\section*{Carrying a pure element across its melting point}

\textbf{Student.} I want to describe a Cu--Sn compound at a temperature where pure tin is liquid. The model refers its Gibbs energy to body-centred tetragonal (bct) tin. How can I use the Gibbs energy of a solid that has already melted?

\textbf{Lecturer.} You define it as the Gibbs energy of a metastable solid. Write $x$ for the mole fraction of Sn and count everything per mole of atoms. The compound then has
\begin{equation}
G_\mathrm{comp}=(1-x)\,G_\mathrm{Cu}+x\,G^\mathrm{S}+\Delta_\mathrm{S},
\label{eq:comp}
\end{equation}
where $G^\mathrm{S}$ belongs to bct Sn and $\Delta_\mathrm{S}$ is the Gibbs energy of formation relative to it. Equation (\ref{eq:comp}) needs a value of $G^\mathrm{S}$ at the temperature of the compound, whichever phase of pure Sn is stable there.

\textbf{Student.} Then I take the heat-capacity polynomial of the solid and let it run on.

\textbf{Lecturer.} That is one possible extension, and we shall test it at the end. Let us first set out premises for another one. The pressure is fixed. The pure element has one solid S and one liquid L, which are in equilibrium at $T_\mathrm{m}$. The molar heat capacity $C^\mathrm{S}(T)$ is known up to $T_\mathrm{m}$, and $C^\mathrm{L}(T)$ is known from $T_\mathrm{m}$ upwards. Both are finite and continuous in those ranges. The enthalpy of melting is
\begin{equation}
L=H^\mathrm{L}(T_\mathrm{m})-H^\mathrm{S}(T_\mathrm{m})>0,
\end{equation}
and the difference of the heat capacities at the melting point is
\begin{equation}
D=C^\mathrm{S}(T_\mathrm{m})-C^\mathrm{L}(T_\mathrm{m}).
\end{equation}
$D$ is a constant and may have either sign. The extension itself is a prescription:
\begin{equation}
C^\mathrm{S}(T)=C^\mathrm{L}(T)+D\left(\frac{T}{T_\mathrm{m}}\right)^{-10},\qquad T>T_\mathrm{m},
\label{eq:cs}
\end{equation}
\begin{equation}
C^\mathrm{L}(T)=C^\mathrm{S}(T)-D\left(\frac{T}{T_\mathrm{m}}\right)^{6},\qquad T<T_\mathrm{m}.
\label{eq:cl}
\end{equation}

\textbf{Student.} That looks circular. The solid is defined by the liquid, and the liquid by the solid.

\textbf{Lecturer.} Look at the ranges. Equation (\ref{eq:cs}) uses the liquid above $T_\mathrm{m}$, where it is known. Equation (\ref{eq:cl}) uses the solid below $T_\mathrm{m}$, where that one is known. Neither uses a function that the other has to supply.

\textbf{Student.} And what do the powers achieve?

\textbf{Lecturer.} At $T_\mathrm{m}$ both powers equal one, so each phase keeps a continuous heat capacity there. Away from $T_\mathrm{m}$ both powers fall towards zero, the first as $T$ rises and the second as $T$ drops. The metastable phase thus takes on the heat capacity of the stable one.

\textbf{Student.} Fine. How do I get from a heat capacity to a Gibbs energy?

\textbf{Lecturer.} At constant pressure $S=-\mathrm{d}G/\mathrm{d}T$ and $C=T\,\mathrm{d}S/\mathrm{d}T$. Putting the first into the second gives
\begin{equation}
\frac{\mathrm{d}^2G}{\mathrm{d}T^2}=-\frac{C}{T}.
\label{eq:gc}
\end{equation}
This holds for each phase, so it holds for differences as well. For the solid above $T_\mathrm{m}$, define $g(T)=G^\mathrm{S}(T)-G^\mathrm{L}(T)$. Equations (\ref{eq:cs}) and (\ref{eq:gc}) give
\begin{equation}
g''(T)=-\frac{D}{T}\left(\frac{T}{T_\mathrm{m}}\right)^{-10}=-D\,T_\mathrm{m}^{10}\,T^{-11}.
\end{equation}
The temperature dependence of $C^\mathrm{L}$ has cancelled, so the liquid need not have a constant heat capacity. Integrate once, with a constant $B$:
\begin{equation}
g'(T)=\frac{D\,T_\mathrm{m}^{10}}{10}\,T^{-10}+B.
\label{eq:g1}
\end{equation}
Integrate again, with a constant $A$:
\begin{equation}
g(T)=-\frac{D\,T_\mathrm{m}^{10}}{90}\,T^{-9}+B\,T+A.
\label{eq:g0}
\end{equation}
The 90 is the product of the 10 from the first integration and the 9 from the second.

\textbf{Student.} The constants are supposed to come from continuity of enthalpy and entropy at $T_\mathrm{m}$. But enthalpy jumps on melting. You have just called the jump $L$.

\textbf{Lecturer.} The jump is between two phases at one temperature. The continuity is along one phase as the temperature changes. For the solid,
\begin{equation}
H^\mathrm{S}(T_2)-H^\mathrm{S}(T_1)=\int_{T_1}^{T_2}C^\mathrm{S}\,\mathrm{d}T,\qquad
S^\mathrm{S}(T_2)-S^\mathrm{S}(T_1)=\int_{T_1}^{T_2}\frac{C^\mathrm{S}}{T}\,\mathrm{d}T.
\end{equation}
Let $T_1$ and $T_2$ approach $T_\mathrm{m}$ from below and from above. The integrands stay finite, so both integrals vanish. The extended solid therefore starts with the enthalpy and entropy that the stable solid has at $T_\mathrm{m}$.

\textbf{Student.} So what are the two conditions on $g$?

\textbf{Lecturer.} Equilibrium at $T_\mathrm{m}$ means equal Gibbs energies, hence $g(T_\mathrm{m})=0$. With $G=H-TS$ for both phases, this equality gives $S^\mathrm{L}(T_\mathrm{m})-S^\mathrm{S}(T_\mathrm{m})=L/T_\mathrm{m}$. Since $g'=-(S^\mathrm{S}-S^\mathrm{L})$, the second condition is
\begin{equation}
g'(T_\mathrm{m})=\frac{L}{T_\mathrm{m}}.
\end{equation}
Equation (\ref{eq:g1}) at $T_\mathrm{m}$ reads $D/10+B=L/T_\mathrm{m}$, so
\begin{equation}
B=\frac{L}{T_\mathrm{m}}-\frac{D}{10}.
\end{equation}
Equation (\ref{eq:g0}) at $T_\mathrm{m}$ then gives
\begin{equation}
A=\frac{D\,T_\mathrm{m}}{90}-B\,T_\mathrm{m}=-L+D\,T_\mathrm{m}\left(\frac{1}{90}+\frac{1}{10}\right)=-L+\frac{D\,T_\mathrm{m}}{9}.
\end{equation}
Collecting the pieces, for $T>T_\mathrm{m}$,
\begin{equation}
G^\mathrm{S}-G^\mathrm{L}=-L+\frac{D\,T_\mathrm{m}}{9}+\left(\frac{L}{T_\mathrm{m}}-\frac{D}{10}\right)T-\frac{D\,T_\mathrm{m}^{10}}{90}\,T^{-9}.
\label{eq:solid}
\end{equation}

\textbf{Student.} I don't trust the minus sign on the last term. If $D$ is positive, the solid has the larger heat capacity. Why should its Gibbs energy get a negative term?

\textbf{Lecturer.} Check it by a route that never integrates twice. Add up the enthalpy and entropy differences separately, starting from their values at $T_\mathrm{m}$:
\begin{equation}
H^\mathrm{S}-H^\mathrm{L}=-L+\int_{T_\mathrm{m}}^{T}D\left(\frac{s}{T_\mathrm{m}}\right)^{-10}\mathrm{d}s=-L+\frac{D\,T_\mathrm{m}}{9}\left[1-\left(\frac{T_\mathrm{m}}{T}\right)^{9}\right],
\end{equation}
\begin{equation}
S^\mathrm{S}-S^\mathrm{L}=-\frac{L}{T_\mathrm{m}}+\int_{T_\mathrm{m}}^{T}\frac{D}{s}\left(\frac{s}{T_\mathrm{m}}\right)^{-10}\mathrm{d}s=-\frac{L}{T_\mathrm{m}}+\frac{D}{10}\left[1-\left(\frac{T_\mathrm{m}}{T}\right)^{10}\right].
\label{eq:s}
\end{equation}
Now form $H-TS$. The enthalpy contributes $-1/9$ to the coefficient of $D\,T_\mathrm{m}^{10}T^{-9}$, and the entropy contributes $+1/10$. Their sum is $-1/90$, as in (\ref{eq:solid}).

\textbf{Student.} So the sign is a contest between enthalpy and entropy, and enthalpy wins by a ninetieth. Does the liquid below $T_\mathrm{m}$ go the same way?

\textbf{Lecturer.} It does, with the roles exchanged. Define $f(T)=G^\mathrm{L}(T)-G^\mathrm{S}(T)$ for $0<T<T_\mathrm{m}$, within the range where the solid is described. Equation (\ref{eq:cl}) says $C^\mathrm{L}-C^\mathrm{S}=-D\,(T/T_\mathrm{m})^6$, so (\ref{eq:gc}) gives
\begin{equation}
f''(T)=\frac{D\,T^{5}}{T_\mathrm{m}^{6}},\qquad
f'(T)=\frac{D\,T^{6}}{6\,T_\mathrm{m}^{6}}+B',\qquad
f(T)=\frac{D\,T^{7}}{42\,T_\mathrm{m}^{6}}+B'T+A'.
\end{equation}
The liquid is continuous in enthalpy and entropy by the same argument as the solid. The conditions are therefore $f(T_\mathrm{m})=0$ and $f'(T_\mathrm{m})=-L/T_\mathrm{m}$. They yield
\begin{equation}
B'=-\frac{L}{T_\mathrm{m}}-\frac{D}{6},\qquad
A'=-B'T_\mathrm{m}-\frac{D\,T_\mathrm{m}}{42}=L+D\,T_\mathrm{m}\left(\frac16-\frac1{42}\right)=L+\frac{D\,T_\mathrm{m}}{7}.
\end{equation}
Hence, for $T<T_\mathrm{m}$,
\begin{equation}
G^\mathrm{L}-G^\mathrm{S}=L+\frac{D\,T_\mathrm{m}}{7}-\left(\frac{L}{T_\mathrm{m}}+\frac{D}{6}\right)T+\frac{D}{42\,T_\mathrm{m}^{6}}\,T^{7}.
\label{eq:liquid}
\end{equation}

\textbf{Student.} Now the seventh-power term has a plus sign, while the other one had a minus.

\textbf{Lecturer.} That comes from writing both with the same $D$. In terms of the heat capacities at $T_\mathrm{m}$, the last term of (\ref{eq:liquid}) is
\begin{equation}
-\frac{C^\mathrm{L}(T_\mathrm{m})-C^\mathrm{S}(T_\mathrm{m})}{42\,T_\mathrm{m}^{6}}\,T^{7}.
\end{equation}
In both cases the term is minus the heat capacity of the extended phase less that of the stable phase, taken at $T_\mathrm{m}$, times a positive factor.

\textbf{Student.} Suppose I store a full function for the solid and not a difference. Where does the new term appear?

\textbf{Lecturer.} Take a liquid with constant heat capacity $c$ above $T_\mathrm{m}$. Two integrations of $-c/T$ give $G^\mathrm{L}=\alpha+\beta T-c\,T\ln(T/T_0)$, with constants $\alpha$ and $\beta$ and with $T_0=1$ K. Adding (\ref{eq:solid}) produces
\begin{equation}
G^\mathrm{S}=\left(\alpha-L+\frac{D\,T_\mathrm{m}}{9}\right)+\left(\beta+\frac{L}{T_\mathrm{m}}-\frac{D}{10}\right)T-c\,T\ln\frac{T}{T_0}-\frac{D\,T_\mathrm{m}^{10}}{90}\,T^{-9}.
\end{equation}
The solid shares the logarithmic term with the liquid. It differs in the constant, in the linear coefficient and in the term in $T^{-9}$.

\textbf{Student.} I still object to the exponent. Why ten, and not eight or twelve?

\textbf{Lecturer.} The premises fix it by choice; thermodynamics does not. What we can derive is where the choice enters. Replace the exponent $-10$ in (\ref{eq:cs}) by $-p$ with $p>0$. Then $g''=-D\,T_\mathrm{m}^{p}\,T^{-p-1}$, and at the melting point
\begin{equation}
g''(T_\mathrm{m})=-\frac{D}{T_\mathrm{m}},\qquad g'''(T_\mathrm{m})=\frac{(p+1)\,D}{T_\mathrm{m}^{2}}.
\end{equation}
The value, slope and curvature of $g$ at $T_\mathrm{m}$ do not contain $p$. Two choices of exponent first differ in the cubic term of the expansion about $T_\mathrm{m}$.

\textbf{Student.} Can the extended solid become stable again at some high temperature?

\textbf{Lecturer.} Equation (\ref{eq:s}) decides that, because
\begin{equation}
g'(T)=\frac{L}{T_\mathrm{m}}-\frac{D}{10}\left[1-\left(\frac{T_\mathrm{m}}{T}\right)^{10}\right].
\end{equation}
For $T>T_\mathrm{m}$ the bracket lies between zero and one. If $D\le 10L/T_\mathrm{m}$, the slope is positive at every such temperature. Then $g$ rises from zero and stays positive, so the solid remains less stable than the liquid. For the liquid below $T_\mathrm{m}$,
\begin{equation}
f'(T)=-\frac{L}{T_\mathrm{m}}-\frac{D}{6}\left[1-\left(\frac{T}{T_\mathrm{m}}\right)^{6}\right],
\end{equation}
which is negative for $0<T<T_\mathrm{m}$ if $D\ge-6L/T_\mathrm{m}$. On cooling, $f$ then rises from zero, and the liquid stays less stable than the solid. Both orderings are secured by
\begin{equation}
-\frac{6L}{T_\mathrm{m}}\le D\le\frac{10L}{T_\mathrm{m}}.
\label{eq:window}
\end{equation}

\textbf{Student.} My compound does not melt when tin does. Will its heat capacity notice $T_\mathrm{m}$ all the same?

\textbf{Lecturer.} Suppose $\Delta_\mathrm{S}$ in (\ref{eq:comp}) is linear in $T$. Its second derivative vanishes, and (\ref{eq:gc}) gives
\begin{equation}
C_\mathrm{comp}=(1-x)\,C_\mathrm{Cu}+x\,C^\mathrm{S}.
\end{equation}
Because $C^\mathrm{S}$ is continuous at $T_\mathrm{m}$, the tin contribution brings no jump. Its slope can change, however. If the heat capacities are differentiable up to $T_\mathrm{m}$ from their known sides, the slope of $C^\mathrm{S}$ just above $T_\mathrm{m}$ is $\mathrm{d}C^\mathrm{L}/\mathrm{d}T-10D/T_\mathrm{m}$. Unless this equals the slope just below, the compound inherits a kink, weighted by $x$.

\textbf{Student.} And if I would rather refer the compound to liquid tin?

\textbf{Lecturer.} The Gibbs energy of the compound must not depend on that decision. Let $\Delta_\mathrm{L}$ be the Gibbs energy of formation with liquid Sn as reference and Cu unchanged. Equating the two expressions for $G_\mathrm{comp}$ gives
\begin{equation}
\Delta_\mathrm{L}=\Delta_\mathrm{S}+x\left(G^\mathrm{S}-G^\mathrm{L}\right).
\label{eq:switch}
\end{equation}

\textbf{Student.} Then give me numbers, and let my polynomial compete.

\textbf{Lecturer.} We use a model of bct Sn with $T_\mathrm{m}=$ 505 K. The other parameters of the pure element are assumed: $L=$ 7000 J/mol, a liquid with constant $c=$ 29 J/(mol K), and a solid with $C^\mathrm{S}=a+bT$ below $T_\mathrm{m}$, where $a=$ 20 J/(mol K) and $b=$ 0.022 J/(mol K$^2$). These give $D=$ 2.11 J/(mol K), which satisfies (\ref{eq:window}). Take a Cu--Sn compound with $x=$ 0.25 at $T=$ 1000 K.

Split (\ref{eq:solid}) into two parts. The part with $L$ is $L(T/T_\mathrm{m}-1)=$ 6861 J/mol. The three terms with $D$ add up to −92.6 J/mol, of which the term in $T^{-9}$ supplies −0.0253 J/mol. Together,
\begin{equation}
G^\mathrm{S}-G^\mathrm{L}=6769\ \mathrm{J/mol}.
\end{equation}
By (\ref{eq:switch}), changing the reference from bct to liquid Sn raises the Gibbs energy of formation by 1692 J per mole of atoms.

\textbf{Student.} The ninth-power term is tiny. Could I have dropped it?

\textbf{Lecturer.} At this temperature its contribution is small. At $T_\mathrm{m}$ it is what cancels the other two terms in $D$, because $1/9-1/10-1/90=0$. Without it, the two phases would no longer have equal Gibbs energies at $T_\mathrm{m}$.

\textbf{Student.} And my polynomial?

\textbf{Lecturer.} Let $a+bT$ continue above $T_\mathrm{m}$. Integrating the heat-capacity difference $a+bT-c$ for enthalpy and entropy, and forming $H-TS$, gives
\begin{equation}
g_\mathrm{poly}=L\left(\frac{T}{T_\mathrm{m}}-1\right)+(a-c)\left(T-T_\mathrm{m}-T\ln\frac{T}{T_\mathrm{m}}\right)-\frac{b}{2}\,(T-T_\mathrm{m})^2.
\end{equation}
At 1000 K this is 5860 J/mol, lower than our value. Moreover, $g_\mathrm{poly}''=-(a+bT-c)/T$ is negative throughout $T\ge T_\mathrm{m}$, because $D$ and $b$ are positive. A concave curve that leaves zero with a positive slope can return to zero at most once. This one returns at 2610 K, and above that temperature your extended solid would be more stable than the liquid. The solid of (\ref{eq:solid}) satisfies (\ref{eq:window}), so in this model it does not return.

Extending the solid above $T_\mathrm{m}$ in the two ways gives the two curves of $G^\mathrm{S}-G^\mathrm{L}$ for pure Sn, plotted from just above the melting point with $T_\mathrm{m}=$ 505 K, $L=$ 7000 J/mol and the same heat-capacity parameters $a$, $b$ and $c$ as before. They leave the melting point together, but the continued polynomial bends over and falls through zero at 2610 K, while the extension with $T^{-10}$ keeps rising almost in a straight line.

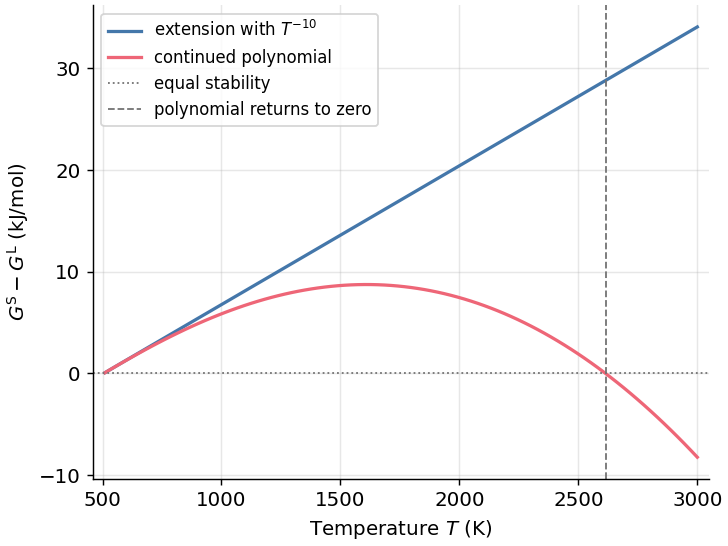

